\section*{The one-electron potential of H$^-$ with a moving proton}

\subsection*{Problem}

A proton of mass $M$ and two electrons of mass $m$ interact by nonrelativistic Coulomb forces. The data are $M/m=1836.15$, $k=e^2/(4\pi\varepsilon_0)=1.43996$~eV\,nm and $\hbar^2/2m=0.0380998$~eV\,nm$^2$. For the internal ground-state energy, measured from three separated particles at rest, take the assumed value $E=-14.35$~eV; results that depend on it belong to this model. The ground state is a singlet whose spatial function $\Psi$ is positive, normalised and rotationally invariant.

(a) Derive an equation for the square root of the one-electron distribution $n$.

(b) Find its potential and $n$ at large distance.

(c) Evaluate the ionisation energy, the decay constant and, to leading order, $n(r_2)/n(r_1)$ for $r_1=1$~nm and $r_2=2$~nm.

\subsection*{Solution}

\paragraph{Step 1: coordinates.}
\emph{Predict: which mass belongs to the departing electron?}

Let $\mathbf x$ point from the proton to electron 2, and $\mathbf r$ from the centre of mass of that pair to electron 1. In these Jacobi coordinates the kinetic energy has no cross terms, and the reduced masses are
\begin{equation}
\mu=\frac{mM}{M+m},\qquad \mu_e=\frac{m(M+m)}{M+2m}.
\end{equation}
The departing electron carries $\mu_e$, since the whole atom recoils. With $\nabla$ acting on $\mathbf r$ and $\eta=m/(M+m)$, the internal Hamiltonian is
\begin{equation}
H=-\frac{\hbar^2}{2\mu_e}\nabla^2+H_{\rm rest},\qquad H_{\rm rest}=H_0+W,
\end{equation}
\begin{equation}
H_0=-\frac{\hbar^2}{2\mu}\nabla_x^2-\frac kx,\qquad
W=\frac{k}{|\mathbf r-(1-\eta)\mathbf x|}-\frac{k}{|\mathbf r+\eta\mathbf x|}.
\end{equation}

\paragraph{Step 2: reverse factorisation.}
Condition the remaining particles, proton included, on electron 1:
\begin{equation}
\Psi=\phi(r)\,\chi_{\mathbf r}(\mathbf x),\qquad n=\phi^2=\int\Psi^2\,d^3x .
\end{equation}
Thus $n$ is the probability density of $\mathbf r$, and $\langle\chi|\chi\rangle=1$, with brackets denoting integration over $\mathbf x$.

\emph{Predict: which terms of $\nabla^2(\phi\chi)=\chi\nabla^2\phi+2\nabla\phi\cdot\nabla\chi+\phi\nabla^2\chi$ survive projection on $\chi$?}

The first and last survive. Differentiating the norm of the real function $\chi$ gives $\langle\chi|\nabla\chi\rangle=0$ and then $\langle\chi|\nabla^2\chi\rangle=-\langle\nabla\chi|\nabla\chi\rangle$. Projecting $H\Psi=E\Psi$ therefore answers (a), without approximation:
\begin{equation}\label{eq:marginal}
\left[-\frac{\hbar^2}{2\mu_e}\nabla^2+\epsilon_e(r)\right]\sqrt n=E\sqrt n,
\end{equation}
\begin{equation}\label{eq:potential}
\epsilon_e=\langle\chi|H_{\rm rest}|\chi\rangle+\frac{\hbar^2}{2\mu_e}\langle\nabla\chi|\nabla\chi\rangle .
\end{equation}

\paragraph{Step 3: the limit of the potential.}
Subtract $\chi$ times Eq.~\eqref{eq:marginal} from $H\Psi=E\Psi$ and divide by $\phi$:
\begin{equation}\label{eq:conditional}
(H_{\rm rest}-\epsilon_e)\chi=\frac{\hbar^2}{2\mu_e}\left[\nabla^2\chi+2\nabla\ln\phi\cdot\nabla\chi\right].
\end{equation}
Take as premises that, at large $r$, $\nabla\ln\phi$ is bounded and $\chi=\chi_0+\chi_1/r+\chi_2/r^2+\dots$ is an asymptotic expansion that may be differentiated and integrated term by term.

\emph{Predict: which state of hydrogen is $\chi_0$?}

Both $W$ and the right side of Eq.~\eqref{eq:conditional} vanish as $r\to\infty$, so $H_0\chi_0=\epsilon_e(\infty)\chi_0$. Since $\Psi>0$, $\chi_0$ is nonnegative and cannot be orthogonal to the positive $1s$ function $u$. Hence
\begin{equation}
\chi_0=u=\frac{\exp(-x/a)}{\sqrt{\pi a^3}},\qquad a=\frac{\hbar^2}{\mu k},\qquad
\epsilon_e(\infty)=E_{\rm H}=-\frac{k}{2a}.
\end{equation}

\paragraph{Step 4: the approach to the limit.}
\emph{Predict: which power of $1/r$ comes first in $\epsilon_e-E_{\rm H}$?}

The monopoles in $W$ cancel, leaving $W=w/r^2+O(r^{-3})$ with $w=kx\cos\theta$, where $\theta$ is the angle between $\mathbf x$ and $\mathbf r$. At order $1/r$, Eq.~\eqref{eq:conditional} and normalisation give $\chi_1=0$ and no $1/r$ term in $\epsilon_e$. Every multipole of $W$ averages to zero in the spherical state $u$, so $\epsilon_e$ has no $1/r^2$ term either. At that order,
\begin{equation}
(H_0-E_{\rm H})\chi_2=-wu,\qquad \chi_2=-x\left(a+\frac x2\right)u\cos\theta ,
\end{equation}
as substitution confirms. The gradient term in Eq.~\eqref{eq:potential} is then $O(r^{-6})$. The first term equals $E_{\rm H}$ plus a series starting at $r^{-4}$, with coefficient
\begin{equation}
2\langle u|w|\chi_2\rangle+\langle\chi_2|H_0-E_{\rm H}|\chi_2\rangle
=\langle u|w|\chi_2\rangle
=-\frac{4k}{3a^3}\int_0^\infty x^4\left(a+\frac x2\right)\exp(-2x/a)\,dx .
\end{equation}
Integration gives
\begin{equation}
\epsilon_e=E_{\rm H}-\frac{C}{r^4}+O(r^{-5}),\qquad C=\frac94ka^3 .
\end{equation}

\paragraph{Step 5: the tail.}
\emph{Predict: which energy difference sets the decay?}

For $y=r\sqrt n$, Eq.~\eqref{eq:marginal} becomes
\begin{equation}
y''=\left[\kappa^2+\frac{2\mu_e}{\hbar^2}(\epsilon_e-E_{\rm H})\right]y,\qquad
\kappa=\frac{\sqrt{2\mu_eI}}{\hbar},\qquad I=E_{\rm H}-E .
\end{equation}
Here $I$ is the adiabatic ionisation energy, the difference between the all-particle ground levels of H and H$^-$. Because $I>0$ and $\epsilon_e-E_{\rm H}$ is integrable at infinity, the solutions behave as $\exp(\pm\kappa r)$. Normalisability selects the decaying one, completing (b):
\begin{equation}\label{eq:tail}
n(r)\sim\frac{A}{r^2}\exp(-2\kappa r),
\end{equation}
with $A$ a constant.

\paragraph{Step 6: numbers.}
The masses are $\mu=0.999456\,m$ and $\mu_e=0.999456\,m$. They give $a=0.0529465$~nm, $E_{\rm H}=-13.5983$~eV and $C=0.481$~meV\,nm$^4$. For the model,
\begin{equation}
I=(-13.5983\ \mathrm{eV})-(-14.35\ \mathrm{eV})=0.7517\ \mathrm{eV},
\end{equation}
\begin{equation}
\kappa=\sqrt{\frac{I}{\hbar^2/2\mu_e}}
=\sqrt{\frac{0.7517\ \mathrm{eV}}{0.03812\ \mathrm{eV\,nm^2}}}
=4.441\ \mathrm{nm^{-1}} .
\end{equation}
Equation~\eqref{eq:tail} completes (c):
\begin{equation}
\frac{n(r_2)}{n(r_1)}\simeq\left(\frac{r_1}{r_2}\right)^2\exp[-2\kappa(r_2-r_1)]=3.47 \times 10^{-5}.
\end{equation}

\emph{Predict: at fixed $E$, which changes $\kappa$ more, replacing $\mu_e$ by $m$ or replacing $E_{\rm H}$ by the clamped-proton level?}

The first replacement raises $\kappa$ by $0.027$\,\%. The clamped level $E_{\rm H}(1+m/M)$ lies $7.41$~meV below $E_{\rm H}$, so the second lowers $\kappa$ by $0.49$\,\%. To first order in $m/M$, the relative changes have magnitudes $m/2M$ and $(m/2M)|E_{\rm H}|/I$. The threshold therefore matters more, by the factor $|E_{\rm H}|/I=18$.

The relative change $|\Delta\kappa|/\kappa$ caused by each replacement is plotted against $I$, with the assumed $E$ varied and the masses and $E_{\rm H}$ held fixed. Replacing $\mu_e$ by $m$ gives 0.027\,\% at every $I$, whereas the effect of the clamped-proton level falls approximately as $1/I$. The curves cross only near $I=|E_{\rm H}|=13.6$~eV, far above the model value of 0.7517~eV, so the threshold dominates because the electron is weakly bound.

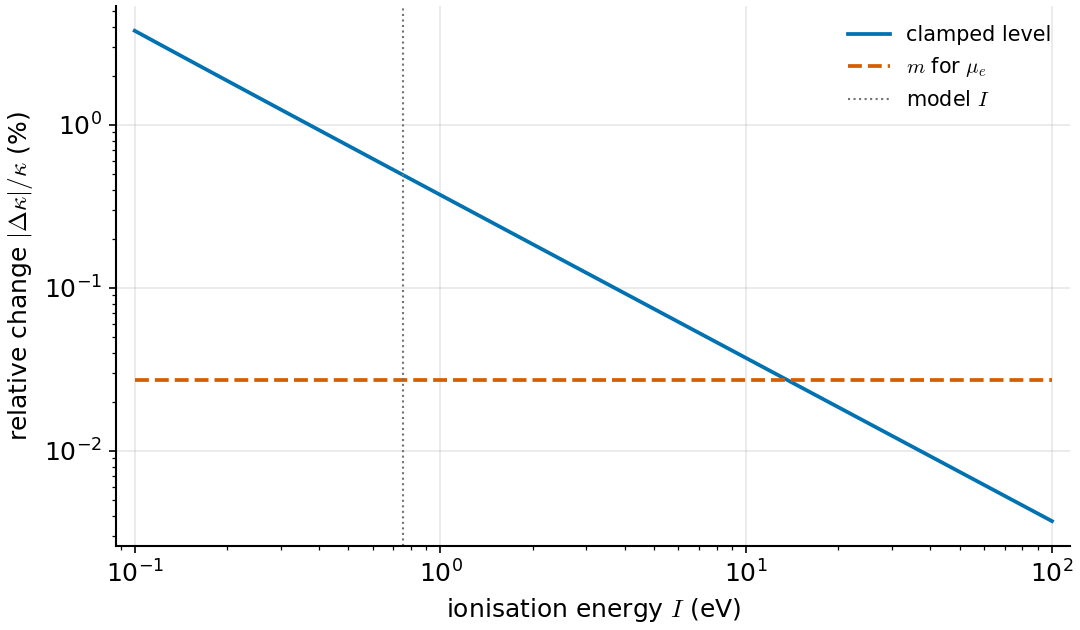

